Dear colleague,

The dielectric between the copper pads of a cleared array is lost at a rate that drifts while the pads dish. The seven problems below derive that loss as a function of polishing time, and the last one applies it to a pad array for wafer bonding.

The conventions are these. Time $t=0$ is the moment when the array is cleared of overburden and flat. The recess $d$ is the height of the dielectric surface above the copper surface, so $d>0$ means dished copper. The loss $E$ is the dielectric thickness removed inside the array since $t=0$, counted positive. Copper covers a fraction $\phi$ of the array area, with $0<\phi<1$, and the pads have vertical sidewalls, so $\phi$ stays constant as material is removed. Each of the two materials keeps a flat top. ``Pad'' by itself means a copper pad; the tool's pad is called the polishing pad.

\section*{Problem 1: How the load is shared}

The polishing pad presses on the array with a mean pressure $P_0$ that stays constant. It bends into the recesses like a linear spring: the pressure on the dielectric exceeds that on the copper by $kd$, with a stiffness $k$ that is fixed for the given layout. Find the two pressures, and the range of $d$ in which both materials are pressed.

\textbf{Solution.} Let $P_m$ be the pressure on the metal and $P_o$ that on the dielectric. Force balance over the array and the spring law read
\begin{equation}
\phi P_m+(1-\phi)P_o=P_0 ,\qquad P_o-P_m=kd .
\label{eq:balance}
\end{equation}
Inserting $P_o=P_m+kd$ into the balance gives $P_m+(1-\phi)kd=P_0$. With the length $s=P_0/k$, the recess at which the pressure difference equals the mean pressure, the result is
\begin{equation}
\frac{P_m}{P_0}=1-(1-\phi)\frac{d}{s},\qquad
\frac{P_o}{P_0}=1+\phi\,\frac{d}{s}.
\label{eq:pressures}
\end{equation}
A recess relieves the copper and loads the dielectric. Both pressures are positive for
\begin{equation}
-\frac{s}{\phi}<d<\frac{s}{1-\phi}.
\label{eq:contact}
\end{equation}

\section*{Problem 2: The dishing transient}

Each material obeys Preston's law at fixed sliding speed, so its removal rate is proportional to its local pressure. At pressure $P_0$ the blanket rates are $R_m$ for copper and $R_o$ for the dielectric, both positive. Find $d(t)$ from a flat start, and show that both materials stay in contact with the polishing pad.

\textbf{Solution.} The recess grows at the copper rate minus the dielectric rate:
\begin{equation}
\frac{\mathrm{d}d}{\mathrm{d}t}
=R_m\left[1-(1-\phi)\frac{d}{s}\right]-R_o\left[1+\phi\,\frac{d}{s}\right].
\label{eq:ode}
\end{equation}
Collecting the terms in $d$ turns this into
\begin{equation}
\frac{\mathrm{d}d}{\mathrm{d}t}=(R_m-R_o)-\frac{d}{\tau},\qquad
\tau=\frac{s}{D},\qquad D=(1-\phi)R_m+\phi R_o .
\label{eq:tau}
\end{equation}
Note the weights in $D$: the copper rate carries the area fraction of the dielectric, and the dielectric rate carries that of the copper. With $d(0)=0$ the solution is
\begin{equation}
d(t)=d_{ss}\left(1-e^{-t/\tau}\right),\qquad d_{ss}=(R_m-R_o)\,\tau .
\label{eq:dish}
\end{equation}

For the contact, insert $d_{ss}/s=(R_m-R_o)/D$ into equation~(\ref{eq:pressures}). The steady pressures are
\begin{equation}
\frac{P_m}{P_0}=\frac{R_o}{D},\qquad \frac{P_o}{P_0}=\frac{R_m}{D},
\label{eq:steadyP}
\end{equation}
and both are positive. The recess moves monotonically from $0$ to $d_{ss}$, and the pressures are linear in $d$. Each pressure therefore stays between $P_0$ and its steady value, and condition~(\ref{eq:contact}) holds at every $t\ge 0$.

\section*{Problem 3: The dielectric rate during the transient}

Find the steady removal rate $R_{ss}$ of the array, and write the dielectric rate at time $t$ in terms of $R_o$, $R_{ss}$ and $\tau$.

\textbf{Solution.} In the steady state the recess is constant, so both materials recede at the same rate. Multiplying the dielectric pressure in equation~(\ref{eq:steadyP}) by $R_o$, or the copper pressure by $R_m$, gives the same value,
\begin{equation}
R_{ss}=\frac{R_mR_o}{(1-\phi)R_m+\phi R_o},
\qquad\mbox{or}\qquad
\frac{1}{R_{ss}}=\frac{\phi}{R_m}+\frac{1-\phi}{R_o}.
\label{eq:rss}
\end{equation}
The steady rate is the area-weighted harmonic mean of the blanket rates. It does not contain $k$: the stiffness sets how deep the recess becomes and how long that takes, but not the final rate. The difference from the blanket dielectric rate is
\begin{equation}
R_{ss}-R_o=\frac{\phi R_o\,(R_m-R_o)}{D}.
\label{eq:diff}
\end{equation}

During the transient the dielectric rate is $R_o(1+\phi d/s)$. Its second term is proportional to $d$, and it reaches $R_{ss}-R_o$ when $d=d_{ss}$. With equation~(\ref{eq:dish}),
\begin{equation}
\frac{\mathrm{d}E}{\mathrm{d}t}
=R_o+(R_{ss}-R_o)\left(1-e^{-t/\tau}\right)
=R_{ss}-(R_{ss}-R_o)\,e^{-t/\tau}.
\label{eq:rate}
\end{equation}
The dielectric starts at its blanket rate, because a flat array shares the load evenly, and relaxes to the array rate with the time constant of the dishing.

\section*{Problem 4: The dielectric loss}

Integrate the rate. Find the behaviour at early and late times, and show how $\tau$ can be read from a plot of loss against time.

\textbf{Solution.} With $E(0)=0$, integrating equation~(\ref{eq:rate}) gives
\begin{equation}
E(t)=R_{ss}\,t-(R_{ss}-R_o)\,\tau\left(1-e^{-t/\tau}\right).
\label{eq:main}
\end{equation}
This is the result we are after. Expanding the exponential for $t\ll\tau$,
\begin{equation}
E(t)=R_o t+(R_{ss}-R_o)\,\frac{t^2}{2\tau}+O(t^3),
\label{eq:early}
\end{equation}
so the effect of the pattern enters at second order in time. For $t\gg\tau$ the loss approaches the straight line
\begin{equation}
E_{\mathrm{late}}(t)=R_{ss}\,(t-t_0),\qquad
t_0=\tau\left(1-\frac{R_o}{R_{ss}}\right).
\label{eq:late}
\end{equation}

Suppose that you measure $E$ at several late times. The slope of the line is $R_{ss}$, and its crossing with the time axis is $t_0$. With $R_o$ from a blanket wafer and $R_m\neq R_o$, you obtain $\tau=t_0R_{ss}/(R_{ss}-R_o)$.

For $R_m>R_o$ the loss is also bracketed. Equation~(\ref{eq:diff}) then gives $R_{ss}>R_o$. The loss in excess of a blanket film is
\begin{equation}
E(t)-R_o t=(R_{ss}-R_o)\left[t-\tau\left(1-e^{-t/\tau}\right)\right],
\label{eq:excess}
\end{equation}
which is positive for $t>0$ because $1-e^{-x}<x$ for $x>0$. The term subtracted in equation~(\ref{eq:main}) is positive too. Hence
\begin{equation}
R_o t<E(t)<R_{ss}t\qquad (t>0,\;R_m>R_o).
\label{eq:bracket}
\end{equation}

\section*{Problem 5: The loss from a measured recess}

You can measure the recess at the end of a polish. Show that this reading, the polishing time, the copper fraction $\phi$ and the two blanket rates determine $E$ without any knowledge of $k$ or $\tau$. Which premises does this need?

\textbf{Solution.} The copper thickness removed since the flat start is $E+d$. By Preston's law the copper rate is $R_mP_m/P_0$ and the dielectric rate is $R_oP_o/P_0$. Divide the force balance in equation~(\ref{eq:balance}) by $P_0$ and replace the pressures by the rates:
\begin{equation}
\frac{\phi}{R_m}\,\frac{\mathrm{d}(E+d)}{\mathrm{d}t}
+\frac{1-\phi}{R_o}\,\frac{\mathrm{d}E}{\mathrm{d}t}=1 .
\label{eq:budgetrate}
\end{equation}
Integrate from the flat start and use the harmonic mean in equation~(\ref{eq:rss}):
\begin{equation}
E(t)=R_{ss}\left[t-\frac{\phi\,d(t)}{R_m}\right].
\label{eq:fromdish}
\end{equation}
The spring law was not used. The premises are the flat start, the constant mean pressure, Preston's law with constant blanket rates, and a constant $\phi$. A polishing pad with a nonlinear response gives a different $d(t)$ but obeys the same relation. For the linear spring, inserting equation~(\ref{eq:dish}) brings back equation~(\ref{eq:main}).

An error $\delta d$ in the recess reading shifts the inferred loss by $-(\phi R_{ss}/R_m)\,\delta d$. The factor equals $\phi R_o/D$, which is less than one because $D>\phi R_o$. The loss is thus less uncertain than the recess reading, as far as that reading is the source of the error.

\section*{Problem 6: How deep a recess may the bond have?}

Two mirror-image wafers are joined at their dielectric surfaces and then warmed by $\Delta T$. Each copper pad has to rise by its own recess to meet its partner in the bonding plane. Take a pad of thickness $h$ in a rigid cavity that does not expand. The copper is linearly elastic, slides without friction along the sidewall, and has a cubic crystal axis normal to the surface. It is free of stress before the warming. Find the largest recess that closes.

\textbf{Solution.} Let $z$ be the surface normal, $\alpha$ the linear expansion coefficient, and $C_{11}$ and $C_{12}$ the cubic stiffnesses. The cavity keeps the two lateral strains at zero. Until the pads touch, the top is free, so the normal stress vanishes. Stress acts on the strain in excess of the free thermal strain $\alpha\Delta T$:
\begin{equation}
0=C_{11}\left(\varepsilon_z-\alpha\Delta T\right)-2C_{12}\,\alpha\Delta T .
\label{eq:hooke}
\end{equation}
The pad rises by $h\varepsilon_z$, and this is the recess budget
\begin{equation}
d_b=h\,\alpha\,\Delta T\left(1+\frac{2C_{12}}{C_{11}}\right).
\label{eq:budget}
\end{equation}
The second term in the bracket is the lateral expansion that the cavity blocks and the copper redirects upwards.

\section*{Problem 7: A copper pad array in a bonding dielectric}

Round pads of diameter $w=$ 5 $\mu$m sit on a square grid of pitch $p=$ 8 $\mu$m. Their thickness at the end of the polish is $h=$ 2 $\mu$m. The mean pressure is 14 kPa. The removal model uses assumed values: blanket rates of 1 nm/s for copper and 0.3 nm/s for the dielectric, and a stiffness $k$ of 0.5 kPa/nm. The bonded pair is warmed from 293 K by 100 K. How long may you polish after the flat, cleared state, and how much dielectric is lost by then?

\textbf{Solution.} \emph{Recess budget.} The compiled values for copper are $C_{11}=$ 168.3 GPa and $C_{12}=$ 121.2 GPa at room temperature (Blaschke), and $\alpha=$ 16.5 ppm/K at the starting temperature (Kaye and Laby Online, NPL). Held constant over the temperature rise, they give with equation~(\ref{eq:budget})
\begin{equation}
d_b=\mbox{8.05 nm}.
\end{equation}

\emph{Array parameters.} The copper fraction is $\phi=\pi w^2/(4p^2)=$ 0.307, and the spring length is $s=P_0/k=$ 28 nm. Equations~(\ref{eq:tau}), (\ref{eq:dish}) and (\ref{eq:rss}) then give
\begin{equation}
\tau=\mbox{35.7 s},\qquad
d_{ss}=\mbox{25.0 nm},\qquad
R_{ss}=\mbox{0.382 nm/s}.
\end{equation}
The steady recess exceeds the budget, so the polish has to stop during the transient.

\emph{Stop time.} Setting $d(t_b)=d_b$ in equation~(\ref{eq:dish}) and solving for the time,
\begin{equation}
t_b=-\tau\ln\left(1-\frac{d_b}{d_{ss}}\right)=\mbox{13.9 s}.
\label{eq:stop}
\end{equation}

\emph{Dielectric loss.} At this time $1-e^{-t_b/\tau}=d_b/d_{ss}$, and equation~(\ref{eq:main}) gives
\begin{equation}
E(t_b)=R_{ss}t_b-(R_{ss}-R_o)\,\tau\,\frac{d_b}{d_{ss}}
=\mbox{4.36 nm}.
\end{equation}
The bracket~(\ref{eq:bracket}) runs from $R_ot_b=$ 4.17 nm to $R_{ss}t_b=$ 5.31 nm. The loss lies nearer to the blanket value, since the array has not yet settled to its steady rate. Equation~(\ref{eq:fromdish}) with $d=d_b$ returns the same loss, which lets you check a wafer from its recess reading. A reading that is 1 nm too high lowers the inferred loss by 0.117 nm.

\emph{Other polishing times.} The same formulas give the following values for this model array.

\begin{center}
\begin{tabular}{cccc}
$t$ (s) & $d$ (nm) & $E$ (nm) & $E-R_ot$ (nm)\\
\hline
10 & 6.10 & 3.11 & 0.105\\
30 & 14.2 & 9.80 & 0.797\\
60 & 20.3 & 20.5 & 2.54\\
120 & 24.1 & 43.0 & 7.02
\end{tabular}
\end{center}

The recess passes its budget between the first two rows. If you plot the loss of this array at late times, the straight line of equation~(\ref{eq:late}) should cross the time axis at $t_0=$ 7.66 s. A measured crossing elsewhere, with the blanket rates and the slope as given here, would call for a different $\tau$, and through $s=\tau D$ and $k=P_0/s$ for a different stiffness than the assumed one. As long as $(R_m-R_o)\tau>d_b$, the stop time would then be $-\tau\ln[1-d_b/((R_m-R_o)\tau)]$, while the recess budget, which depends on the copper and the temperature rise, would stay as it is.

The full loss $E(t)$ is compared with the blanket loss $R_ot$ and the late line of equation~(\ref{eq:late}) in the figure, for the model array with $\phi=$ 0.307, $P_0=$ 14 kPa, $k=$ 0.5 kPa/nm, $R_m=$ 1 nm/s and $R_o=$ 0.3 nm/s held fixed. The loss leaves the blanket line gradually and approaches the late line from above; the two straight lines cross at $t=\tau=$ 35.7 s. The stop time $t_b=$ 13.9 s lies well before this crossing, where the loss is still close to that of a blanket film.

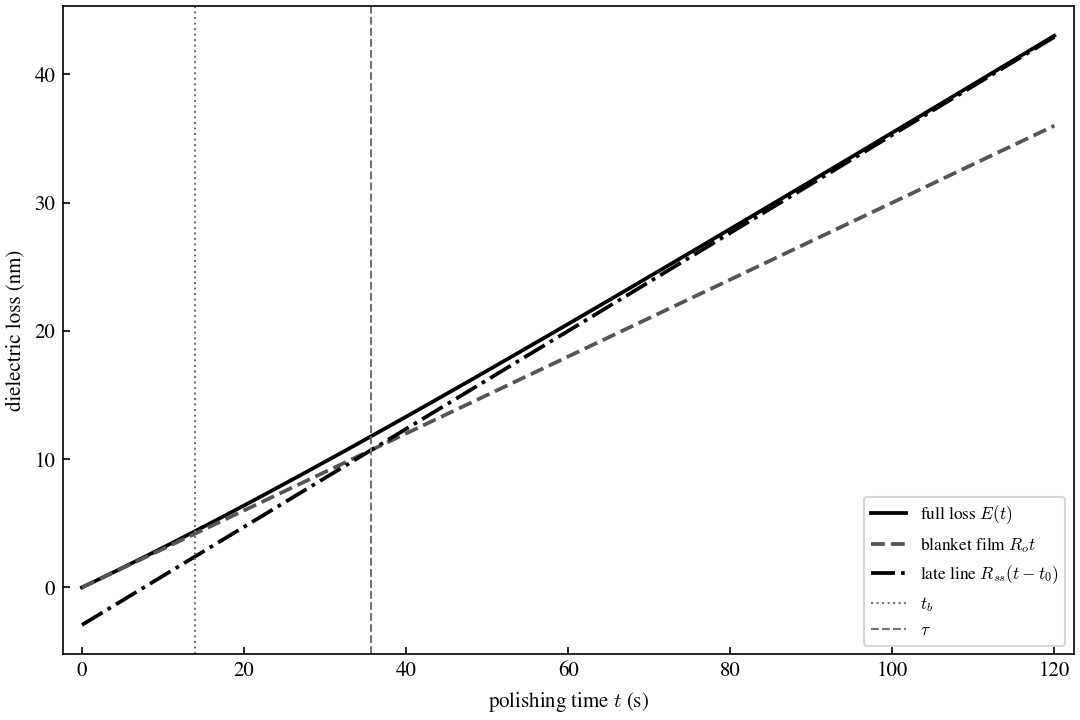

